# Charge efficiency of capacitive deionisation

**Aim.** Find the salt taken up by a capacitive cell per electron passed, first for charging from zero voltage, then for a cycle between two non-zero voltages. Two models of the double layer are treated: Gouy–Chapman–Stern (GCS) and modified Donnan (mD).

## 1. Premises and conventions

1. The cell has two identical porous electrodes in contact with a reservoir of a 1:1 salt. The reservoir concentration $c$ is the same at the end of charging and at the end of discharging.
2. The ions are ideal. Temperature $T$ and pore volume are fixed.
3. There are no electrode reactions, no leakage and no fixed chemical charge on the carbon. At zero cell voltage both electrodes are uncharged.
4. Each half-cycle runs to equilibrium. The current is then zero, and the solution outside the double layers is an equipotential.
5. The Stern layer holds no ions and has a constant capacitance.

Potentials are measured in units of the thermal voltage
$$V_T=\frac{RT}{F}.$$
For the positive electrode:

- $\Delta\phi_d$ is the potential at the inner edge of the diffuse layer minus that of the outside solution (GCS).
- $\Delta\phi_D$ is the potential in the micropores minus that of the outside solution (mD).
- $\Delta\phi_S$ is the potential drop across the Stern layer, carbon side minus solution side.

All three are positive on the positive electrode.

Amounts are in moles, per pore-wall area in GCS and per micropore volume in mD. Let $\Gamma_+$ and $\Gamma_-$ be the amounts of cations and anions in the positive electrode, less their amounts in the uncharged state. Define
$$q=\Gamma_--\Gamma_+,\qquad w=\Gamma_-+\Gamma_+ .$$
The electrode as a whole, carbon plus pore solution, is neutral. The carbon therefore carries the charge $Fq$.

## 2. From one electrode to the cell

Charging moves electrons from one electrode to the other, so the two carbons carry $+Fq$ and $-Fq$. Reversing the sign of all potentials exchanges the roles of cations and anions. The negative electrode therefore holds $\Gamma_-$ of cations and $\Gamma_+$ of anions.

Cations taken up by the whole cell:
$$\Gamma_+\ (\text{positive electrode})+\Gamma_-\ (\text{negative electrode})=w .$$
The anion count gives the same sum. The cell thus removes $w$ moles of salt while $q$ moles of electrons pass. The **integral charge efficiency**, for charging from zero voltage, is
$$\Lambda=\frac{w}{q}. \tag{1}$$
The **differential charge efficiency**, at fixed $c$, is
$$\lambda=\frac{dw}{dq}. \tag{2}$$

The total ion excess in *one* electrode equals the salt uptake of *two*. This is why no factor 1/2 appears in (1).

## 3. Gouy–Chapman–Stern model

**Extra premises.** The diffuse layer is planar, has constant permittivity $\varepsilon$, and does not overlap with the layer on the opposite pore wall. The coordinate $x$ runs from its inner edge into the solution.

**Poisson–Boltzmann equation.** Ideal ions at equilibrium obey $c_\pm=c\,e^{\mp\phi}$. Poisson's equation reads
$$\varepsilon V_T\,\phi''=-F(c_+-c_-)=2Fc\sinh\phi .$$
With the Debye length $\lambda_D$,
$$\phi''=\frac{\sinh\phi}{\lambda_D^2},\qquad \lambda_D^2=\frac{\varepsilon V_T}{2Fc}. \tag{3}$$

**First integral.** Multiply (3) by $2\phi'$ and integrate. Far from the wall $\phi\to0$ and $\phi'\to0$, which fixes the constant:
$$(\phi')^2=\frac{2}{\lambda_D^2}(\cosh\phi-1)=\frac{4}{\lambda_D^2}\sinh^2\frac{\phi}{2}.$$
On the positive electrode $\phi$ decays from $\Delta\phi_d>0$ to zero, so the negative root applies:
$$\phi'=-\frac{2}{\lambda_D}\sinh\frac{\phi}{2}. \tag{4}$$

**Profile.** The derivative of $\ln\tanh(\phi/4)$ with respect to $\phi$ is $1/[2\sinh(\phi/2)]$. Separating variables in (4) gives
$$\tanh\frac{\phi}{4}=\tanh\frac{\Delta\phi_d}{4}\;e^{-x/\lambda_D}. \tag{5}$$
The profile is monotonic, so $\phi$ may replace $x$ as integration variable, with $dx=-\lambda_D\,d\phi/[2\sinh(\phi/2)]$.

**Charge.** Use $\sinh\phi=2\sinh(\phi/2)\cosh(\phi/2)$:
$$q=\int_0^\infty(c_--c_+)\,dx=\int_0^\infty 2c\sinh\phi\,dx
=2c\lambda_D\int_0^{\Delta\phi_d}\cosh\frac{\phi}{2}\,d\phi
=4c\lambda_D\sinh\frac{\Delta\phi_d}{2}. \tag{6}$$

**Salt.** Use $\cosh\phi-1=2\sinh^2(\phi/2)$:
$$w=\int_0^\infty(c_++c_--2c)\,dx
=2c\lambda_D\int_0^{\Delta\phi_d}\sinh\frac{\phi}{2}\,d\phi
=4c\lambda_D\left(\cosh\frac{\Delta\phi_d}{2}-1\right). \tag{7}$$

## 4. Modified Donnan model

**Extra premises.** The potential is uniform across the micropores. Both ions gain the same constant attraction energy $\mu_{att}RT$ on entering them; a positive $\mu_{att}$ favours entry.

**Concentrations.** Equal electrochemical potentials inside and outside require
$$\ln c_\pm\pm\Delta\phi_D-\mu_{att}=\ln c
\quad\Rightarrow\quad c_\pm=c\,e^{\mu_{att}\mp\Delta\phi_D}.$$

**Charge.**
$$q=c_--c_+=2c\,e^{\mu_{att}}\sinh\Delta\phi_D. \tag{8}$$

**Salt.** The uncharged micropores already contain ions at total concentration $2c\,e^{\mu_{att}}$. Charging adds
$$w=c_++c_--2c\,e^{\mu_{att}}=2c\,e^{\mu_{att}}\left(\cosh\Delta\phi_D-1\right). \tag{9}$$

The subtraction matters: without it, $w/q$ would diverge at small charge.

## 5. One form for both models

Equations (6)–(9) share the form
$$q=Q\sinh y,\qquad w=Q(\cosh y-1), \tag{10}$$
with

| Model | $y$ | $Q$ | $m$ |
|---|---|---|---|
| GCS | $\Delta\phi_d/2$ | $4c\lambda_D$ | 2 |
| mD | $\Delta\phi_D$ | $2c\,e^{\mu_{att}}$ | 1 |

The integer $m$ is defined so that the diffuse or Donnan potential equals $my$.

**Integral efficiency.** Insert $\cosh y-1=2\sinh^2(y/2)$ and $\sinh y=2\sinh(y/2)\cosh(y/2)$ in (1):
$$\Lambda=\tanh\frac{y}{2}:\qquad
\Lambda_{GCS}=\tanh\frac{\Delta\phi_d}{4},\qquad
\Lambda_{mD}=\tanh\frac{\Delta\phi_D}{2}. \tag{11}$$

**Differential efficiency.** At fixed $c$, $dw=Q\sinh y\,dy$ and $dq=Q\cosh y\,dy$. Hence
$$\lambda=\tanh y:\qquad
\lambda_{GCS}=\tanh\frac{\Delta\phi_d}{2},\qquad
\lambda_{mD}=\tanh\Delta\phi_D. \tag{12}$$

**Reading.** At small $y$, $\Lambda\to y/2$: attraction of counterions and expulsion of co-ions nearly balance, and little net salt is taken up. At large $y$, $\Lambda\to1$: each electron is matched by one counterion, with vanishing co-ion expulsion per charge. For $y>0$, $\lambda>\Lambda$, since tanh increases. The next electron removes more salt than the average electron before it.

## 6. Closure by the cell voltage

The Stern layer with capacitance $C$ carries the charge $Fq$:
$$\Delta\phi_S=\frac{Fq}{CV_T}=\delta\sinh y,\qquad \delta=\frac{FQ}{CV_T}. \tag{13}$$
Here $C$ is per area in GCS ($C_S$) and per micropore volume in mD ($C_V$).

The carbon of the positive electrode stands at $my+\Delta\phi_S$ relative to the outside solution. That of the negative electrode stands at $-(my+\Delta\phi_S)$, because its charge is opposite and the relations between charge and potential are odd. The cell voltage is the difference:
$$\frac{V_{cell}}{2V_T}=my+\delta\sinh y. \tag{14}$$

The right side is zero at $y=0$, increases strictly and has no upper bound. Each $V_{cell}\ge0$ therefore fixes one $y\ge0$, and (11) then gives $\Lambda$.

**Consequences.**

- *Weak voltage.* Linearising (14) gives $y\approx V_{cell}/[2V_T(m+\delta)]$, and
$$\Lambda\approx\frac{V_{cell}}{4V_T(m+\delta)}.$$
- *Stern capacitance.* Raising $C$ lowers $\delta$. At fixed voltage $y$ must grow to satisfy (14), so $\Lambda$ grows.
- *Concentration.* By (3), $Q\propto\sqrt c$ in GCS; in mD, $Q\propto c$. Raising $c$ at constant $C$, $\varepsilon$ and $\mu_{att}$ raises $\delta$, which lowers $y$ and $\Lambda$ at fixed voltage.

## 7. Cycling between two voltages

Let the cell charge at $V_1$ and discharge at $V_2$, with $V_1>V_2\ge0$. Equation (14) gives $y_1>y_2\ge0$. Salt removed and charge passed per cycle are
$$\Delta w=Q(\cosh y_1-\cosh y_2),\qquad \Delta q=Q(\sinh y_1-\sinh y_2).$$
Their ratio is the **cycle efficiency**. Write both differences as products:
$$\cosh y_1-\cosh y_2=2\sinh\frac{y_1+y_2}{2}\sinh\frac{y_1-y_2}{2},$$
$$\sinh y_1-\sinh y_2=2\cosh\frac{y_1+y_2}{2}\sinh\frac{y_1-y_2}{2}.$$
The common factor cancels:
$$\Lambda_{cyc}=\frac{\Delta w}{\Delta q}=\tanh\frac{y_1+y_2}{2}. \tag{15}$$
In the original potentials,
$$\Lambda_{cyc}^{GCS}=\tanh\frac{\Delta\phi_{d,1}+\Delta\phi_{d,2}}{4},\qquad
\Lambda_{cyc}^{mD}=\tanh\frac{\Delta\phi_{D,1}+\Delta\phi_{D,2}}{2}.$$

**Checks.** Discharge at zero voltage has $y_2=0$ and returns (11). As $y_2\to y_1$, (15) becomes (12).

**Link to the differential efficiency.** By (2),
$$\Lambda_{cyc}=\frac{1}{\Delta q}\int_{q_2}^{q_1}\lambda\,dq .$$
The cycle efficiency is the charge-weighted mean of $\lambda$ over the voltage window.

**Effect of a raised discharge voltage.** Keep $V_1$ fixed and raise $V_2$ from zero.

- $y_2$ rises, so $\Lambda_{cyc}$ rises.
- $\cosh y_2$ rises, so the salt removed per cycle falls.
- Let $w_1,q_1$ be the values for discharge at zero voltage. Then
$$\frac{\Delta w/w_1}{\Delta q/q_1}=\frac{\Lambda_{cyc}}{\Lambda(y_1)}>1\quad(y_2>0).$$
The salt per cycle falls by a smaller fraction than the charge per cycle.

The mechanism is the order of filling. The first part of the charge has the lowest $\lambda$. A non-zero discharge voltage leaves this part permanently on the electrodes.

**Electrical work.** Let a source at constant $V_1$ charge the cell, and let a store at constant $V_2$ accept the discharge without further loss. Per cycle the source supplies $V_1F\Delta q$ and the store regains $V_2F\Delta q$. The net work per mole of salt is
$$E=\frac{F(V_1-V_2)}{\Lambda_{cyc}}. \tag{16}$$
Raising $V_2$ at fixed $V_1$ lowers $E$ twice: the numerator falls and the denominator rises.

## 8. Numerical illustration

**Task.** A model cell removes a 1:1 salt from wafer rinse water. It charges at 1.2 V and discharges at 0.3 V. Temperature is 298.15 K and reservoir concentration is 20 mol/m³. Find the charge efficiency in both models.

**Assumed parameters.**

- GCS: assumed relative permittivity 80; assumed Stern capacitance $C_S=$ 0.2 C V$^{-1}$ m$^{-2}$.
- mD: assumed attraction $\mu_{att}=$ 1.5; assumed Stern capacitance $C_V=$ 1.5 × 10⁸ C V$^{-1}$ m$^{-3}$.

The results below belong to this model cell.

**Step 1: scaled voltages.** The thermal voltage is 25.7 mV. The left side of (14) is 23.4 at the end of charging and 5.84 at the end of discharging.

**Step 2: Stern parameters.** Equation (3) gives a Debye length of 2.17 nm. Equation (13) gives $\delta=$ 3.26 for GCS and $\delta=$ 4.49 for mD.

**Step 3: solve (14) at both voltages, then apply (11), (15) and (16).**

| Quantity | GCS | mD |
|---|---|---|
| $y_1$, end of charging | 2.44 | 2.25 |
| $y_2$, end of discharging | 1.00 | 0.944 |
| Diffuse or Donnan potential $my_1$ | 4.87 | 2.25 |
| Diffuse or Donnan potential $my_2$ | 2.00 | 0.944 |
| $\Lambda$, discharge at zero voltage | 0.839 | 0.810 |
| $\Lambda_{cyc}$, the stated cycle | 0.938 | 0.921 |
| $\Delta w/w_1$, share of salt kept | 0.886 | 0.874 |
| $\Delta q/q_1$, share of charge kept | 0.792 | 0.768 |
| Net work $E$ in kJ per mole of salt | 92.6 | 94.2 |

**Step 4: salt per cycle.** GCS gives 7.31 × 10⁻⁷ mol per m² of pore wall of one electrode. The mD model gives 596 mol per m³ of micropores of one electrode. By section 2, each figure counts the salt removed by the whole cell.

How much salt per cycle does a higher charge efficiency cost? The plot shows $\Lambda_{cyc}$ and the share of salt kept, $\Delta w/w_1$, against the discharge voltage $V_2$, with charging at 1.2 V, a reservoir at 20 mol/m³ and 298.15 K, and the assumed parameters above held fixed. In both models the efficiency rises early and then levels off, while the salt share falls slowly at first and then drops to zero as $V_2$ approaches $V_1$; at 0.3 V most of the gain in efficiency is already reached and most of the salt is still removed.

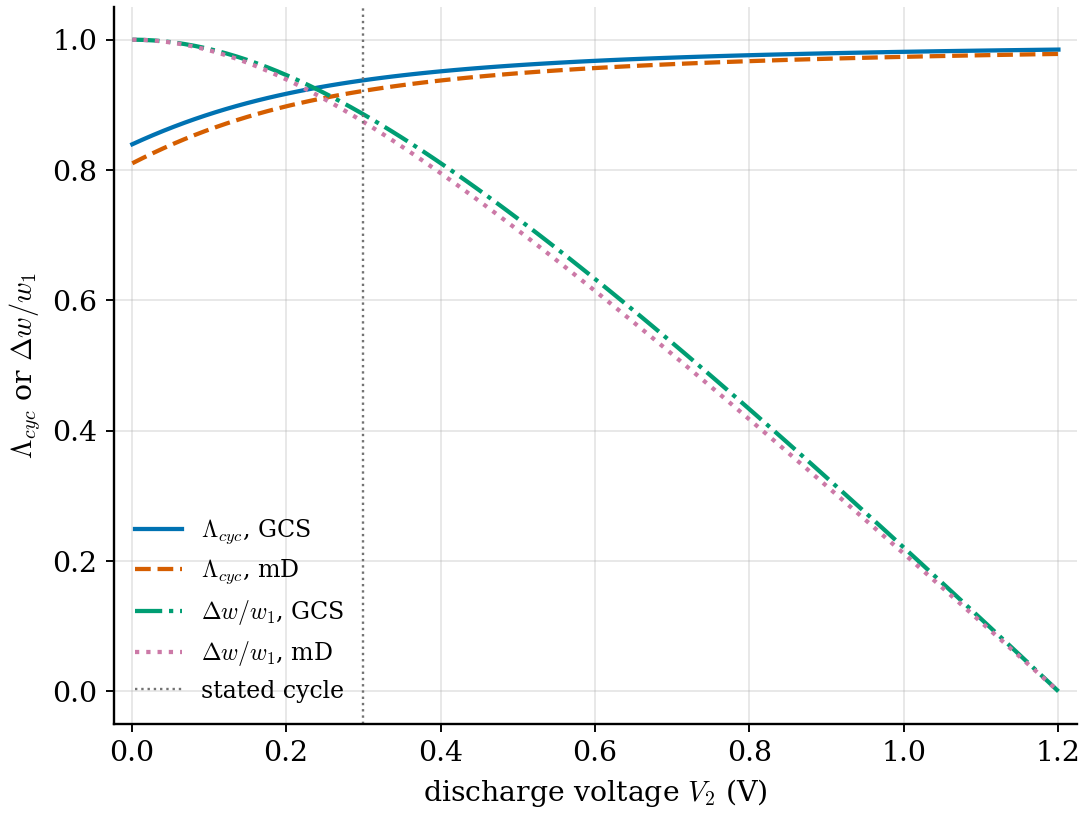

**Result.** For the cycle between 1.2 V and 0.3 V, the charge efficiency is 0.938 in the GCS model and 0.921 in the mD model. Discharge at zero voltage would give 0.839 and 0.810.